# Transport and quantum lifetimes for remote charges

I want the ratio of two lifetimes of a two-dimensional electron gas whose scatterers lie in a distant plane. The target is

$$\frac{\tau_t}{\tau_q}\to(2k_Fd)^2\qquad\text{for } k_Fd\gg1,\; q_{TF}d\gg1 .$$

## Premises and conventions

1. The electrons occupy the plane $z=0$, a sheet of zero thickness, at temperature zero and without magnetic field. Their dispersion is $E=\hbar^2k^2/2m$, with in-plane effective mass $m$. The degeneracy is $g=g_sg_v$, which is 4 for two spins and two valleys.
2. Charges $+e$ lie in the plane $z=d$ at independent, uniformly distributed positions, with mean areal density $n_i$. Here $e>0$, and the electron has charge $-e$.
3. One permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ holds everywhere.
4. Scattering is elastic, conserves spin and valley, and follows Fermi's golden rule in the screened potential.
5. The gas screens linearly and statically in the random-phase approximation.

My Fourier convention in the plane is $U(q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}U(\mathbf r)$.

Filling the Fermi disc gives $n=gk_F^2/4\pi$, so

$$k_F=\sqrt{4\pi n/g},\qquad D=\frac{dn}{dE_F}=\frac{gm}{2\pi\hbar^2}.$$

$D$ counts all spins and valleys.

## The screened potential of one charge

I put one charge above the origin. The Fourier component $\phi_q(z)$ of its electrostatic potential obeys Poisson's equation,

$$\phi_q''-q^2\phi_q=-\frac e\varepsilon\,\delta(z-d).$$

The solution that decays on both sides and has the slope jump $-e/\varepsilon$ is $\phi_q=e\,e^{-q|z-d|}/(2\varepsilon q)$. At $z=0$ the bare potential energy of an electron is therefore

$$U_0(q)=-\frac{e^2}{2\varepsilon q}\,e^{-qd}.$$

Now the gas responds. For a two-dimensional parabolic gas at temperature zero, Stern's result for the static Lindhard response is $\delta n(q)=-D\,U(q)$ for all $q\le2k_F$, where $U$ is the total potential energy. Elastic scattering on the Fermi circle needs no larger $q$. The density change adds the energy $e^2\delta n/(2\varepsilon q)$, so

$$U=U_0-\frac{e^2D}{2\varepsilon q}\,U .$$

Solving for $U$ with $q_{TF}=e^2D/2\varepsilon$, I get

$$U(q)=-\frac{e^2e^{-qd}}{2\varepsilon(q+q_{TF})}
=-\frac1D\,\frac{e^{-qd}}{1+q/q_{TF}} .$$

The last form shows that for $q\ll q_{TF}$ the permittivity drops out.

## Averaging over the random positions

For plane waves normalised in an area $A$ with periodic boundaries, the matrix element for $\mathbf k\to\mathbf k'=\mathbf k+\mathbf q$ is

$$M=\frac{U(q)}A\sum_{j=1}^{N_i}e^{-i\mathbf q\cdot\mathbf R_j}.$$

In $|M|^2$ the $N_i$ diagonal terms each contribute 1. An off-diagonal term contains $e^{-i\mathbf q\cdot(\mathbf R_j-\mathbf R_l)}$, whose average over independent uniform positions vanishes for $\mathbf q\ne0$. With $N_i=n_iA$,

$$\overline{|M|^2}=\frac{n_i}{A}\,|U(q)|^2 .$$

The golden rule then gives the transition rate

$$W_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,\frac{n_i}{A}\,|U(q)|^2\,\delta(E_{k'}-E_k).$$

## The two lifetimes

I define the quantum lifetime by the total rate out of a momentum state:

$$\frac1{\tau_q}=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}.$$

The transport lifetime follows from the steady Boltzmann equation under a weak uniform force $\mathbf F$. To first order in $\mathbf F$,

$$\mathbf F\cdot\mathbf v\,f_0'(E)=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\,(\delta f_{\mathbf k'}-\delta f_{\mathbf k}).$$

The Pauli factors have cancelled because $W$ is symmetric. I try $\delta f_{\mathbf k}=-\tau_t\,\mathbf F\cdot\mathbf v\,f_0'(E)$. A rotation of $\mathbf v$ by the scattering angle $\theta$ turns $\mathbf F\cdot\mathbf v$ into $\cos\theta\,\mathbf F\cdot\mathbf v$ plus a term proportional to $\sin\theta$. That second term sums to zero because $W$ is even in $\theta$. The right side becomes $-\delta f_{\mathbf k}\sum W(1-\cos\theta)$, and the trial form solves the equation if

$$\frac1{\tau_t}=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\,(1-\cos\theta).$$

At temperature zero $-f_0'$ is concentrated at $E_F$, so I evaluate both rates at $k=k_F$. Since spin and valley are conserved, the final states are those of one spin and one valley:

$$\sum_{\mathbf k'}\to\frac{A}{4\pi^2}\int k'\,dk'\,d\theta,\qquad
\int k'\,dk'\,\delta(E_{k'}-E_F)=\frac m{\hbar^2}.$$

Folding the angle onto $0\le\theta\le\pi$ gives

$$\frac1{\tau_q}=\frac{n_im}{\pi\hbar^3}\int_0^\pi|U(q)|^2d\theta,\qquad
\frac1{\tau_t}=\frac{n_im}{\pi\hbar^3}\int_0^\pi|U(q)|^2(1-\cos\theta)\,d\theta,$$

with $q=2k_F\sin(\theta/2)$. Both rates are proportional to $n_i$, so the density of charges cancels from the ratio even before I take any limit.

## Reduction to two integrals

I introduce two dimensionless lengths,

$$\Lambda=4k_Fd,\qquad s=2q_{TF}d,$$

and the variable $x=2qd=\Lambda\sin(\theta/2)$. Then

$$d\theta=\frac{2\,dx}{\Lambda\sqrt{1-x^2/\Lambda^2}},\qquad
1-\cos\theta=\frac{2x^2}{\Lambda^2},\qquad
D^2|U|^2=\frac{e^{-x}}{(1+x/s)^2}.$$

With

$$K_p=\int_0^\Lambda\frac{x^pe^{-x}}{(1+x/s)^2\sqrt{1-x^2/\Lambda^2}}\,dx ,$$

the angular integral for $1/\tau_q$ is $2K_0/(\Lambda D^2)$, and that for $1/\tau_t$ is $4K_2/(\Lambda^3D^2)$. Hence

$$\frac{\tau_t}{\tau_q}=\frac{\Lambda^2}{2}\,\frac{K_0}{K_2}.$$

This form holds for any $k_Fd$ and $q_{TF}d$ within the premises.

## The limit

Let $\Lambda\to\infty$ and $s\to\infty$. I split $K_p$ at $x=\Lambda/2$.

- **Upper part.** The exponential is at most $e^{-\Lambda/2}$, the power is at most $\Lambda^p$, and the screening factor is at most 1. The square root integrates to $\pi\Lambda/3$. The upper part is therefore bounded by $(\pi/3)\Lambda^{p+1}e^{-\Lambda/2}$, which tends to zero.
- **Lower part.** The integrand is bounded by $(2/\sqrt3)\,x^pe^{-x}$ and tends to $x^pe^{-x}$ at each fixed $x$. Dominated convergence gives $\int_0^\infty x^pe^{-x}dx=p!$.

So $K_0\to1$ and $K_2\to2$, which yields

$$\boxed{\frac{\tau_t}{\tau_q}\to\frac{\Lambda^2}{4}=(2k_Fd)^2}$$

The same limits give the separate rates. Since $m/(\pi\hbar^3D^2)=4\pi\hbar/(g^2m)$,

$$\frac1{\tau_q}\to\frac{2\pi\hbar n_i}{g^2m\,k_Fd},\qquad
\frac1{\tau_t}\to\frac{\pi\hbar n_i}{2g^2m\,(k_Fd)^3}.$$

I can read the ratio as an average. Dividing the two rate formulas gives $\tau_q/\tau_t=\langle1-\cos\theta\rangle$, where the average runs over scattering events. In the limit the angles are distributed as $e^{-2k_Fd\,\theta}$, so $\langle\theta^2\rangle=2/(2k_Fd)^2$, and $\langle1-\cos\theta\rangle\to\langle\theta^2\rangle/2$ reproduces the result.

## First corrections

To see how the limit is approached, I expand the two slowly varying factors for small $x/s$ and $x/\Lambda$:

$$\frac1{(1+x/s)^2}=1-\frac{2x}s+\dots,\qquad
\frac1{\sqrt{1-x^2/\Lambda^2}}=1+\frac{x^2}{2\Lambda^2}+\dots$$

On the lower part the remainders are bounded by constants times $x^2/s^2$ and $x^4/\Lambda^4$, and their weighted integrals are of second order in $1/s$ and $1/\Lambda^2$. The upper part stays exponentially small. Term by term,

$$K_0=1-\frac2s+\frac1{\Lambda^2}+\dots,\qquad
K_2=2-\frac{12}s+\frac{12}{\Lambda^2}+\dots$$

The quotient is $2K_0/K_2=1+4/s-5/\Lambda^2+\dots$, or

$$\frac{\tau_t}{\tau_q}=(2k_Fd)^2\left[1+\frac{2}{q_{TF}d}-\frac{5}{16(k_Fd)^2}+\dots\right].$$

Finite screening raises the ratio, because it weakens the larger-$q$ events that relax momentum most. The finite Fermi circle lowers it.

## What the screening condition does

I keep $k_Fd\to\infty$ but now hold $s$ fixed, and afterwards let $s\to0$. The integrals become

$$K_0\to s^2\int_0^\infty\frac{e^{-x}}{(x+s)^2}dx\simeq s,\qquad
K_2\to s^2\int_0^\infty\frac{x^2e^{-x}}{(x+s)^2}dx\simeq s^2 .$$

The first integral is dominated by $x\sim s$, where $e^{-x}\to1$; in the second, $x^2/(x+s)^2\to1$. The ratio is then

$$\frac{\tau_t}{\tau_q}\simeq\frac{\Lambda^2}{2s}=\frac{4k_F^2d}{q_{TF}} .$$

It grows linearly in $d$ instead of quadratically. The boxed law thus needs $q_{TF}d\gg1$ as well as $k_Fd\gg1$.

## Illustration: Si/SiGe well with a 40 nm spacer

I model the well as an electron sheet at the lower face of the SiGe spacer, with the random charges at its upper face, so $d=$ 40 nm. The electron density is $n=$ 4 × 10¹¹ cm$^{-2}$ and $g=4$. I assume an in-plane mass of 0.19 $m_e$ and a charge density $n_i=$ 4 × 10¹¹ cm$^{-2}$. For $\varepsilon_r$ I take the compiled silicon value 11.7 (300 K, Ioffe Institute); using it in every layer and at temperature zero is an assumption of the model.

The limit $K_0\to1$, $K_2\to2$ turns the full ratio $\Lambda^2K_0/(2K_2)$ into $(2k_Fd)^2$, and the figure shows both against the spacer thickness $d$, with $n=$ 4 × 10¹¹ cm$^{-2}$, $g=4$, a mass of 0.19 $m_e$ and $\varepsilon_r=$ 11.7 held fixed. For thick spacers the two curves merge. For thin ones the full ratio stays above 1, while the limiting law falls far below it.

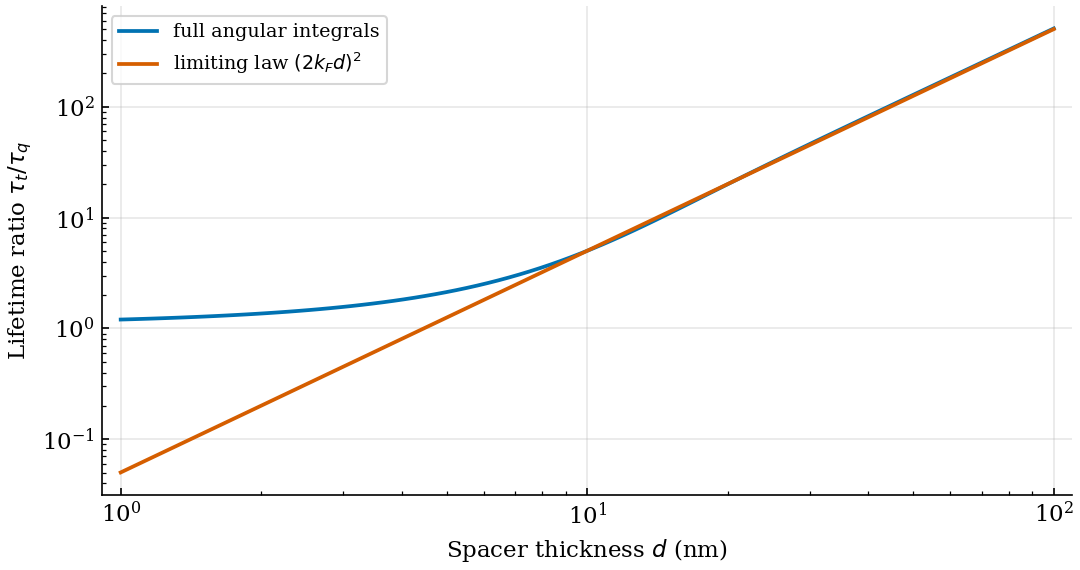

| Quantity | Value |
|---|---|
| $k_F$ | 0.112 nm$^{-1}$ |
| $q_{TF}$ | 1.23 nm$^{-1}$ |
| $k_Fd$ | 4.48 |
| $q_{TF}d$ | 49.1 |
| $(2k_Fd)^2$ | 80.4 |
| Ratio with first corrections | 82.5 |
| Ratio from the full angular integrals | 82.3 |

The full integrals exceed the limiting law by 2.4 percent. They also give the separate lifetimes $\tau_q=$ 4.76 ps and $\tau_t=$ 392 ps. Doubling $n_i$ would halve both times and leave the ratio at 82.3.